# Nitrogen pairs as point interactions: an inverse problem for Krein's formula

## Model and data

We model nitrogen on a phosphorus site of GaP as a neutral centre of zero range. One electron moves in a single isotropic parabolic band of unknown mass $m$, with the energy zero at the band edge. Each centre is described by one unknown length $a$, which does not depend on its neighbours. The two centres of a pair lie on a cubic lattice with an assumed cube edge $d$ = 0.55 nm. All inferred values belong to this model.

The table gives ground-state binding energies $E>0$, meaning levels at $-E$. They are made for this exercise and have independent standard errors $\sigma$ = 0.5 meV.

| Pair | Lattice vector | Separation $R$ (nm) | $E$ (meV) |
|---|---|---|---|
| 1 | $d(1,0,0)$ | 0.550 | 85.1 |
| 2 | $d(2,2,0)$ | 1.56 | 19.0 |
| 3 | $d(1,1,1)$ | 0.953 | 35.9 |

Your task is to infer $m$ and $a$ from pairs 1 and 2, test them on pair 3, and find the binding energy of an isolated centre with its error. At each question, stop and answer before reading on.

## 1. Making the Hamiltonian self-adjoint

Write the Hamiltonian as $(\hbar^2/2m)\,h$, where $h$ acts as $-\nabla^2$ away from $N$ centres $\mathbf y_j$. On smooth functions of compact support that vanish near the centres, $-\nabla^2$ is symmetric. The domain of its adjoint consists of functions in the Sobolev space $H^2$ plus multiples of $e^{-r_j}/r_j$, where $r_j=|\mathbf x-\mathbf y_j|$. Near a centre such a function behaves as

$$\psi=\frac{C_j}{r_j}+B_j+o(1).$$

**Predict.** What relation between $B_j$ and $C_j$ makes $h$ self-adjoint?

Take a second function $\chi$ with coefficients $C_j'$, $B_j'$. Green's identity, applied outside small spheres that shrink onto the centres, gives

$$\langle\chi,h\psi\rangle-\langle h\chi,\psi\rangle=4\pi\sum_j\left(C_j'^*B_j-B_j'^*C_j\right).$$

This vanishes if both functions obey

$$B_j=-\frac{C_j}{a_j},\qquad\text{that is,}\qquad \psi\simeq C_j\left(\frac1{r_j}-\frac1{a_j}\right),\tag{1}$$

with real $1/a_j$. Conversely, if it vanishes for every $\psi$ obeying (1), then $\chi$ obeys (1), because the $C_j$ are arbitrary. The operator and its adjoint thus have the same domain, so $h$ is self-adjoint.

## 2. The resolvent

For $\operatorname{Im}k>0$, the free resolvent $(-\nabla^2-k^2)^{-1}$ has the kernel $G_0(\mathbf x-\mathbf x')$, where

$$G_0(\mathbf r)=\frac{e^{ikr}}{4\pi r}=\frac1{4\pi r}+\frac{ik}{4\pi}+O(r).$$

**Predict.** How many unknown coefficients separate the kernel $G$ of $(h-k^2)^{-1}$ from $G_0$?

There are $N$. The difference is square integrable and solves the homogeneous equation away from the centres, so

$$G(\mathbf x,\mathbf x')=G_0(\mathbf x-\mathbf x')+\sum_l q_l\,G_0(\mathbf x-\mathbf y_l).$$

Expansion about $\mathbf y_j$ gives $C_j=q_j/4\pi$ and

$$B_j=G_0(\mathbf y_j-\mathbf x')+\frac{ik}{4\pi}q_j+\sum_{l\ne j}q_l\,G_0(\mathbf y_j-\mathbf y_l).$$

Condition (1) becomes $\sum_l\Gamma_{jl}q_l=G_0(\mathbf y_j-\mathbf x')$, with

$$\Gamma_{jj}=-\frac{1/a_j+ik}{4\pi},\qquad \Gamma_{jl}=-G_0(\mathbf y_j-\mathbf y_l)\quad(j\ne l).$$

Wherever $\Gamma$ is invertible, we obtain **Krein's resolvent formula**:

$$G(\mathbf x,\mathbf x')=G_0(\mathbf x-\mathbf x')+\sum_{j,l}G_0(\mathbf x-\mathbf y_j)\,(\Gamma^{-1})_{jl}\,G_0(\mathbf y_l-\mathbf x').\tag{2}$$

For one centre at the origin, take $k$ real and replace the source wave by a unit plane wave. Then $q=1/\Gamma_{11}$, and the coefficient of $e^{ikr}/r$ is the scattering amplitude

$$f=\frac{q}{4\pi}=-\frac1{1/a+ik}.$$

Since $f\to-a$ as $k\to0$, the length $a$ is the scattering length.

## 3. Bound states

A bound state needs no source, so it requires $\Gamma q=0$ and is a pole of (2). Put $k=i\kappa$ with $\kappa>0$, so that $E=\hbar^2\kappa^2/2m$, and write $b=1/a$. One centre binds at $\kappa=b$ if $b>0$, with

$$E_0=\frac{\hbar^2b^2}{2m}.$$

**Predict.** How many levels do two equal centres have?

Now $4\pi\Gamma$ has diagonal entries $\kappa-b$ and off-diagonal entries $-e^{-\kappa R}/R$. The even and odd vectors $q=(1,\pm1)$ are null vectors when

$$\kappa-b=\pm\frac{e^{-\kappa R}}{R}.\tag{3}$$

Both functions $\kappa\mp e^{-\kappa R}/R$ increase without bound from their values $\mp1/R$ at $\kappa=0$. There is therefore one even level if $b>-1/R$, and one odd level if $b>1/R$. The even level has $\kappa>b$ and the odd level $\kappa<b$, so the even level is the ground state. With $u=\kappa R$ it satisfies

$$u-e^{-u}=bR,\qquad u=bR+W(e^{-bR}),\tag{4}$$

where $W$ is the principal Lambert function, defined by $We^W=z$.

## 4. Inverting the data

**Predict.** Can you tell whether an isolated centre binds before you know $m$?

You can. Define $\rho=R_2/R_1>1$ and $t=\sqrt{E_2/E_1}$. The ratio $u_2/u_1=\rho t$ does not contain the mass. The left side of the first equation in (4) increases with $u$, so $u_2>u_1$ precisely when $b>0$. The data give $\rho t$ = 1.34, so the isolated centre binds.

Both pairs must yield the same $b$. Equating the two values from (4) shows that $u_1$ is a zero of

$$g(u)=(1-t)u-e^{-u}+\frac{e^{-\rho tu}}{\rho}.$$

**Predict.** Could two different parameter sets fit the same two energies?

Here $t<1$ and $\rho t>1$. Thus $g(0)=1/\rho-1<0$, $g$ grows without bound, and

$$g'(u)=1-t+e^{-u}-te^{-\rho tu}\ge(1-t)(1+e^{-u})>0.$$

The zero exists and is unique. Numerically $u_1$ = 0.6865, and the parameters follow from

$$m=\frac{\hbar^2u_1^2}{2R_1^2E_1},\qquad b=\frac{u_1-e^{-u_1}}{R_1}.$$

The results are $m$ = 0.697 $m_e$, with $m_e$ the free-electron mass, and $a$ = 3.00 nm. All three separations are smaller than $a$, so none of these pairs has an odd level.

## 5. Carrying the errors through

Hold the separations fixed and work to first order in $\epsilon_i=\delta E_i/E_i$ and $\mu=\delta m/m$. From $\kappa^2=2mE/\hbar^2$ we have $\delta\kappa/\kappa=(\mu+\epsilon)/2$. Differentiating the even branch of (3) gives

$$\delta b=\frac D2(\mu+\epsilon),\qquad D=\kappa\,(1+e^{-\kappa R}).\tag{5}$$

**Predict.** If both energies are too high by the same fraction, which parameter changes?

Write (5) for pairs 1 and 2 and solve:

$$\mu=\frac{D_2\epsilon_2-D_1\epsilon_1}{D_1-D_2},\qquad \delta b=\frac{D_1D_2\,(\epsilon_2-\epsilon_1)}{2(D_1-D_2)}.\tag{6}$$

A common fractional error $\epsilon$ gives $\mu=-\epsilon$ and leaves $a$ unchanged. For independent errors with relative sizes $s_i=\sigma/E_i$, the variances add:

$$\frac{\sigma_m}{m}=\frac{\sqrt{D_1^2s_1^2+D_2^2s_2^2}}{|D_1-D_2|},\qquad \sigma_a=a^2\,\frac{D_1D_2\sqrt{s_1^2+s_2^2}}{2|D_1-D_2|}.$$

Both errors diverge as $R_2\to R_1$, since then $D_2\to D_1$. Our pairs have $D_1$ = 1.88 nm⁻¹ and $D_2$ = 0.825 nm⁻¹, which give

- $m/m_e$ = 0.697 ± 0.016,
- $a$ = (3.00 ± 0.18) nm.

## 6. A test and a prediction

The errors in $m$ and $b$ come from the same two data, so we propagate those data directly. Inserting (6) into (5) for any other separation, with its own $D$, gives the relative error of the predicted energy:

$$\epsilon=w_1\epsilon_1+w_2\epsilon_2,\qquad w_1=\frac{D_1(D-D_2)}{D(D_1-D_2)},\qquad w_2=\frac{D_2(D_1-D)}{D(D_1-D_2)}.$$

The weights sum to one, and the relative standard error is $\sqrt{w_1^2s_1^2+w_2^2s_2^2}$.

**Predict.** Which has the larger relative error, the predicted energy of pair 3 or that of the isolated centre?

For pair 3, $D$ lies between $D_2$ and $D_1$, so both weights are positive: $w_1$ = 0.55 and $w_2$ = 0.45. Equation (4) predicts (36.3 ± 0.4) meV, a relative error of 1.2%. The datum minus the prediction is -0.44 meV. Adding the prediction's variance to $\sigma^2$ gives this difference a standard error of 0.67 meV. Pair 3 agrees with the model within one standard error.

For the isolated centre, $R\to\infty$ gives $D=b$, which is below $D_2$. The weights become $w_1$ = -2.64 and $w_2$ = 3.64, and they amplify the errors of the data. The result is

$E_0$ = (6.1 ± 0.6) meV,

with the larger relative error of 9.7%. Pair 2 supplies 97% of this variance, so it is the datum to improve.

The separation $R$ runs along the horizontal axis of the plot, which shows the binding energy from (4) for $m$ = 0.697 $m_e$ and $a$ = 3.00 nm: the curve passes through pairs 1 and 2, runs close to pair 3 and falls towards $E_0$. The other two curves refit $m$ and $a$ with $E_1$ fixed and $E_2$ shifted by $\pm\sigma$. They stay close together across the data and fan out beyond pair 2, where a shift of 2.6% in $E_2$ grows to about 10% in $E_0$.

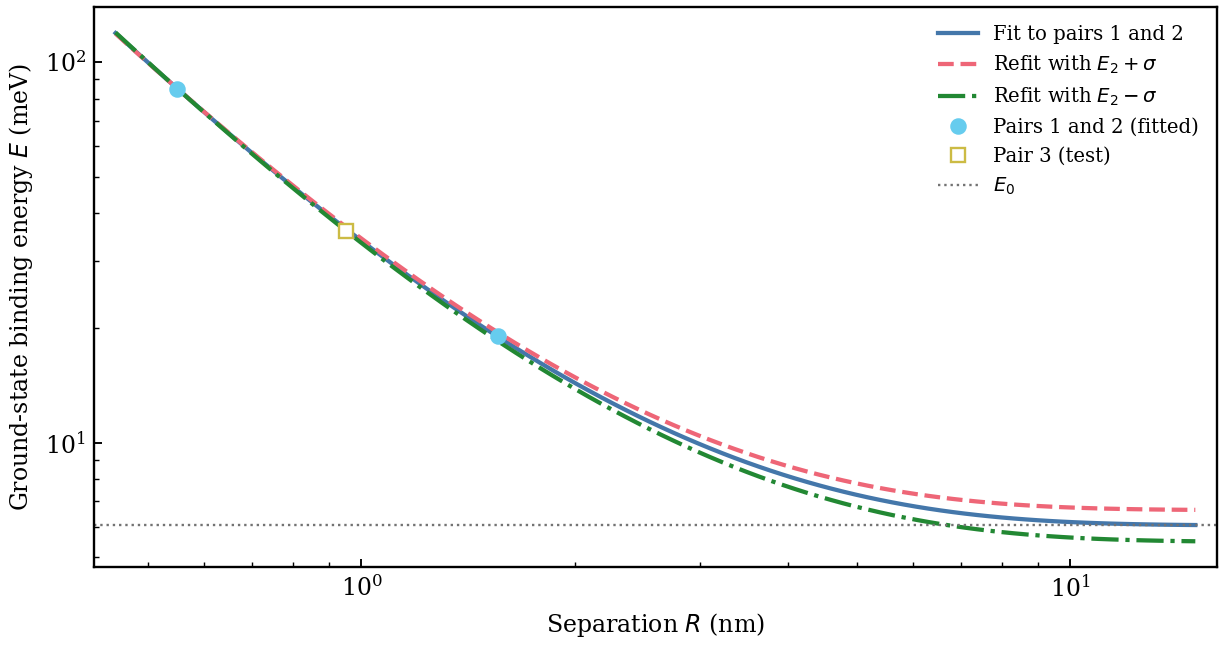

**Predict.** Does a wrong choice of the assumed cube edge spoil $E_0$?

It does not. Replacing $d$ by $\lambda d$ leaves $\rho$, $t$ and hence $u_1$ unchanged. Then $a$ becomes $\lambda a$ and $m$ becomes $m/\lambda^2$. The inferred mass and scattering length depend on the assumed length scale, while $E_0=\hbar^2/(2ma^2)$ is independent of it.